Dear colleague,

For your reactive-sputtering discharge, here is a model with three unknowns that shows how a magnetic field across the electric field reduces the heating of the electrons and turns their drift.

**The model.** Take independent, nonrelativistic electrons of charge $-e$ and mass $m$ in a uniform gas and uniform static fields. Put $x$ along the electric force, $\mathbf E=-E\hat{\mathbf x}$, and let $\mathbf B=B\hat{\mathbf z}$, so that $\mathbf E\times\mathbf B$ points along $+y$. With $a=eE/m$ and $\omega_c=eB/m$, the motion between collisions obeys

$$\dot v_x=a-\omega_c v_y,\qquad \dot v_y=\omega_c v_x,\qquad \dot v_z=0 .$$

Collisions occur at an energy-independent rate $\nu$. Assume that each scatters the electron isotropically and removes a fraction $\delta$ of its energy, with $0<\delta<1$, and that there is no ionisation or attachment.

Write $\mathbf u=\langle\mathbf v\rangle$ and $K=\langle v^2\rangle/2$ for the swarm averages. A collision erases the velocity on average, and the magnetic force does no work, so three equations close without truncation:

$$\frac{d}{dt}\begin{pmatrix}u_x\\u_y\\K\end{pmatrix}=\begin{pmatrix}a\\0\\0\end{pmatrix}-\begin{pmatrix}\nu&\omega_c&0\\-\omega_c&\nu&0\\-a&0&\delta\nu\end{pmatrix}\begin{pmatrix}u_x\\u_y\\K\end{pmatrix}.$$

The eigenvalues of the matrix, $\nu\pm i\omega_c$ and $\delta\nu$, have positive real parts, so the swarm relaxes to

$$u_x=\frac{a\nu}{\nu^2+\omega_c^2},\qquad u_y=\frac{a\omega_c}{\nu^2+\omega_c^2},\qquad K=\frac{a^2}{\delta(\nu^2+\omega_c^2)} .$$

The drift speed and its angle from the electric force towards $\mathbf E\times\mathbf B$ are therefore

$$|\mathbf u|=\frac{eE}{m\sqrt{\nu^2+\omega_c^2}},\qquad \theta=\arctan\frac{\omega_c}{\nu}.$$

Both $|\mathbf u|$ and the mean energy $mK$ equal those of a swarm without magnetic field at

$$E_{\rm eff}=\frac{E\nu}{\sqrt{\nu^2+\omega_c^2}}=E\cos\theta .$$

The drift velocity, in units of its value $a/\nu$ without magnetic field, is plotted against $\omega_c/\nu$ at fixed $E$ and $\nu$; the curve for $|\mathbf u|$ also gives $E_{\rm eff}/E$, and that for $u_x$ the factor by which the mean energy is reduced. The two components cross at $\omega_c=\nu$, where $u_y$ peaks, and well beyond that point $u_y$ falls as $1/B$ while $u_x$ and the mean energy fall as $1/B^2$. The vertical line at $\omega_c/\nu$ = 54.6 marks the case worked out below for your discharge, where the drift is almost wholly along $\mathbf E\times\mathbf B$.

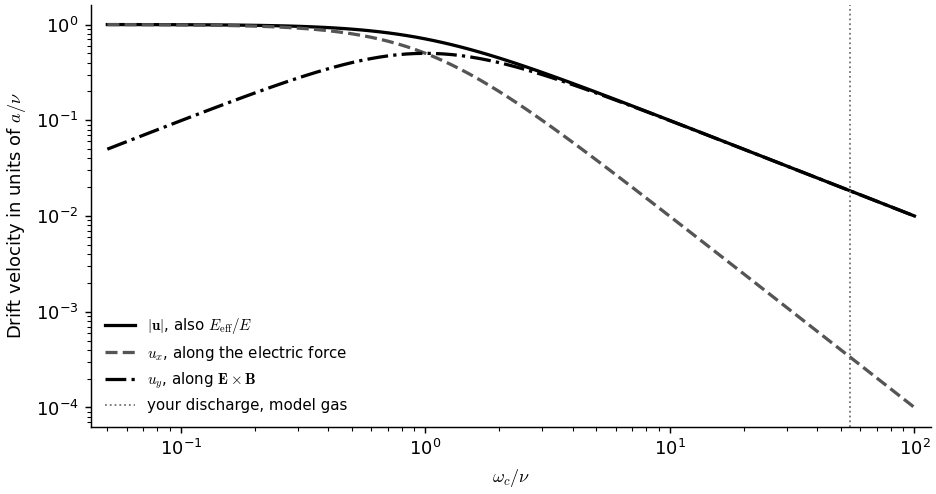

**Numbers.** Take your 20 mTorr and 10 mT, with an assumed gas temperature of 300 K and an assumed field of 1000 V/m. In place of oxygen I use an ideal model gas with an assumed collision rate coefficient of 5 × 10⁻¹⁴ m³/s and an assumed $\delta$ of 0.02; the results belong to this model gas. Its density is 6.44 × 10²⁰ m⁻³, so $\nu$ is 3.22 × 10⁷ s⁻¹, while $\omega_c$ is 1.76 × 10⁹ s⁻¹, or 54.6 times $\nu$.

| Quantity | Crossed fields | $B=0$ at $E_{\rm eff}$ |
|---|---|---|
| Electric field (V/m) | 1000 | 18.3 |
| $u_x$ (km/s) | 1.83 | 99.98 |
| $u_y$ (km/s) | 99.97 | 0 |
| Drift speed (km/s) | 99.98 | 99.98 |
| $\theta$ (degrees) | 89.0 | 0 |
| Mean energy (eV) | 2.84 | 2.84 |

If you double the pressure at fixed $E$, $B$ and temperature, $u_x$ grows by a factor of 1.998, while the mean energy falls by 0.10 percent.

**The general statement.** The steady velocity distribution obeys the Boltzmann equation

$$(a-\omega_c v_y)\frac{\partial f}{\partial v_x}+\omega_c v_x\frac{\partial f}{\partial v_y}=C[f].$$

Adopt the two-term premise, which keeps the angular harmonics of orders zero and one:

$$f=f_0(v)+\frac{v_xg_x(v)+v_yg_y(v)}{v},\qquad 4\pi\int_0^\infty v^2f_0\,dv=1 .$$

Let collisions damp $\mathbf g$ at the constant rate $\nu$ and act on $f_0$ through any field-independent, number-conserving operator $C_0$, inelastic losses included. With primes for $d/dv$, projection on the three harmonics gives

$$\frac{a}{3v^2}(v^2g_x)'=C_0[f_0],\qquad af_0'+\omega_cg_y=-\nu g_x,\qquad \omega_cg_x=\nu g_y .$$

The last two equations yield $\mathbf g=-\mathbf u f_0'$, with the model's vector $\mathbf u$. For $f_0$ decaying faster than any power of $v$, integration by parts turns the drift $(4\pi/3)\int_0^\infty v^3\mathbf g\,dv$ into $\mathbf u$. The first equation becomes

$$-\frac{D}{v^2}(v^2f_0')'=C_0[f_0],\qquad D=\frac{au_x}{3}=\frac{e^2E_{\rm eff}^2}{3m^2\nu}.$$

The fields enter through $E_{\rm eff}$ alone. Under these premises the whole of $f_0$, and every rate coefficient computed from it, equals that without $B$ at $E_{\rm eff}$.

For the model's collisions, $C_0[f_0]=\nu[r^{-3}f_0(v/r)-f_0(v)]$ with $r=\sqrt{1-\delta}$. Multiplying the equation for $f_0$ by $2\pi v^4$ and integrating gives $3D=\delta\nu K$, which is the model's $K$. The two treatments thus agree on drift and mean energy for every $\delta$.

**What the two-term premise adds.** The model's fourth moment can be found without that premise. A time $t$ after its last collision, an electron's velocity is an isotropic part, left by that collision and rotated by $\mathbf B$, plus

$$\mathbf s=\frac{a}{\omega_c}\,(\sin\omega_ct,\;1-\cos\omega_ct,\;0).$$

Since $\nu$ is constant, the two parts are independent, colliding electrons sample the steady distribution, and $t$ has the probability density $\nu e^{-\nu t}$. Hence

$$\langle s^2\rangle=\frac{2a^2}{\nu^2+\omega_c^2},\qquad \langle s^4\rangle=\frac{24a^4}{(\nu^2+\omega_c^2)(\nu^2+4\omega_c^2)} .$$

Averaging over the direction of the isotropic part gives $\langle v^2\rangle=r^2\langle v^2\rangle+\langle s^2\rangle$ and

$$\langle v^4\rangle=r^4\langle v^4\rangle+\tfrac{10}{3}r^2\langle v^2\rangle\langle s^2\rangle+\langle s^4\rangle ,$$

so that

$$\frac{\langle v^4\rangle}{\langle v^2\rangle^2}=\frac{1}{2-\delta}\left[\frac{10}{3}(1-\delta)+6\delta\,\frac{\nu^2+\omega_c^2}{\nu^2+4\omega_c^2}\right].$$

This ratio is 1.665 in your magnetic field and 1.710 without it, whatever the electric field. In the model, then, you can take the drift speed and mean energy from the unmagnetised swarm at $E_{\rm eff}$ as they stand. Equality of the whole $f_0$ needs the two-term premise: without it, $\langle v^4\rangle$ in the crossed fields lies 2.7 percent below the unmagnetised value, a relative difference that vanishes as $\delta\to0$.